## Which Grüneisen parameter holds in the Thomas–Fermi limit?

I have a monatomic cubic model crystal at $T=0$. Its pressure is that of a nonrelativistic degenerate electron gas, so $P\propto V^{-5/3}$ at fixed particle number. The assumed data are:

- electron density $n_1=$ 10³¹ m⁻³ at volume $V_1$
- phonon energy $\hbar\omega_1=$ 100 meV at $V_1$
- compression to $V_2/V_1=$ 0.8

With $B=-V\,dP/dV$ and $B'=dB/dP=5/3$, the Slater, Dugdale–MacDonald and Vashchenko–Zubarev formulas $B'/2-1/6$, $B'/2-1/2$ and $B'/2-5/6$ give $2/3$, $1/3$ and $0$. Which $\gamma=-d\ln\omega/d\ln V$ is right for each model? What are $P_1$, $B_1$ and $\hbar\omega_2$? What changes if the electrons form a uniform background that does not screen the ions?

---

## Answer

**All three models give $\gamma=2/3$.** The formulas you quote are the $P=0$ forms, and here $P/B=3/5$.

**One formula for three models.** Let $r\propto V^{1/3}$ be the neighbour distance.

- **Slater, $t=0$.** At constant Poisson ratio, sound speeds scale as $\sqrt{B/\rho}$. With $\rho\propto V^{-1}$ and wave vectors $\propto V^{-1/3}$, $\omega^2\propto V^{1/3}B$.
- **Dugdale–MacDonald, $t=1$.** Assign the pressure to a nearest-neighbour potential $\varphi(r)$, so that $\varphi'\propto -Pr^2$. A chain has stiffness $\varphi''\propto -V^{2/3}\,d(PV^{2/3})/dV$.
- **Vashchenko–Zubarev, $t=2$.** With the same potential, an atom in a cubic cage of fixed neighbours has stiffness $\propto\varphi''+2\varphi'/r\propto -d(PV^{4/3})/dV$.

Together,

$$\omega^2\propto -V^{(4-2t)/3}\,\frac{d(PV^{2t/3})}{dV}=V^{1/3}\left(B-\frac{2t}{3}P\right).$$

Taking $-\tfrac12\,d\ln\omega^2/d\ln V$, with $V\,dP/dV=-B$ and $V\,dB/dV=-BB'$, gives

$$\gamma_t=-\frac16+\frac{B'-2t/3}{2\left[1-2tP/(3B)\right]}=\frac{\frac{B'}{2}-\frac16-\frac t3\left(1-\frac{P}{3B}\right)}{1-\frac{2tP}{3B}}.$$

At $P=0$ this reduces to your three expressions.

**Thomas–Fermi limit.** Now $B=5P/3$ and $B'=5/3$:

| $t$ | numerator | denominator | $\gamma_t$ |
|---|---|---|---|
| 0 | 2/3 | 1 | 2/3 |
| 1 | 2/5 | 3/5 | 2/3 |
| 2 | 2/15 | 1/5 | 2/3 |

The reason is that $B-2tP/3=(5-2t)P/3$. The model changes the constant prefactor, while $\omega^2\propto V^{1/3}P\propto V^{-4/3}$ in each case.

The step from the $P=0$ forms to the Thomas–Fermi limit is plotted as $\gamma_t$ against $P/B$, with $B'=5/3$ held fixed. The three curves start at $2/3$, $1/3$ and $0$ and meet at $2/3$ at the right-hand edge, where $P/B=3/5$.

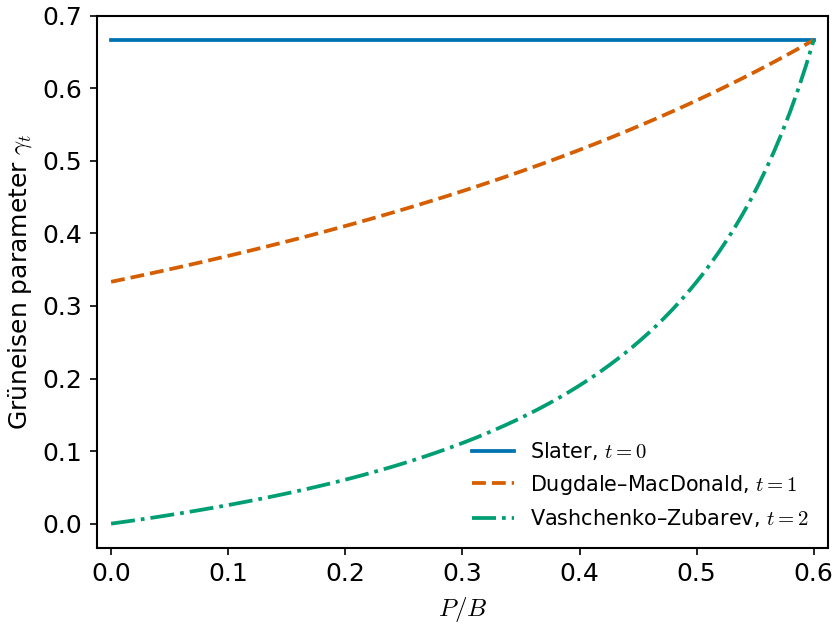

**Pressure and bulk modulus.** The Fermi energy is

$$E_F=\frac{\hbar^2(3\pi^2n_1)^{2/3}}{2m_e}=\text{169 eV}.$$

The mean electron energy is $3E_F/5$, and the pressure is two thirds of the energy density:

- $P_1=\tfrac25 n_1E_F=$ 1.08 × 10¹⁴ Pa
- $B_1=\tfrac53P_1=$ 1.81 × 10¹⁴ Pa

**Phonon energy.** Integrating $\gamma=2/3$ from $V_1$ to $V_2$ gives

$$\hbar\omega_2=\hbar\omega_1\left(\frac{V_2}{V_1}\right)^{-2/3}.$$

So $\hbar\omega_2=$ 100 meV × 1.160 = **116.0 meV** in all three models.

**Unscreened ions.** Let point ions of fixed charge vibrate in a uniform background that does not respond to their displacements. The Coulomb force constants scale as $r^{-3}$, and the background's contribution scales as its density. Both are proportional to $V^{-1}$, so $\omega^2\propto V^{-1}$ and **$\gamma=1/2$**. Starting from the same 100 meV, the compressed crystal then has $\hbar\omega_2=$ 111.8 meV.

The value $1/2$ therefore comes from a different restoring force. It is not a choice of $t$ in the formula above.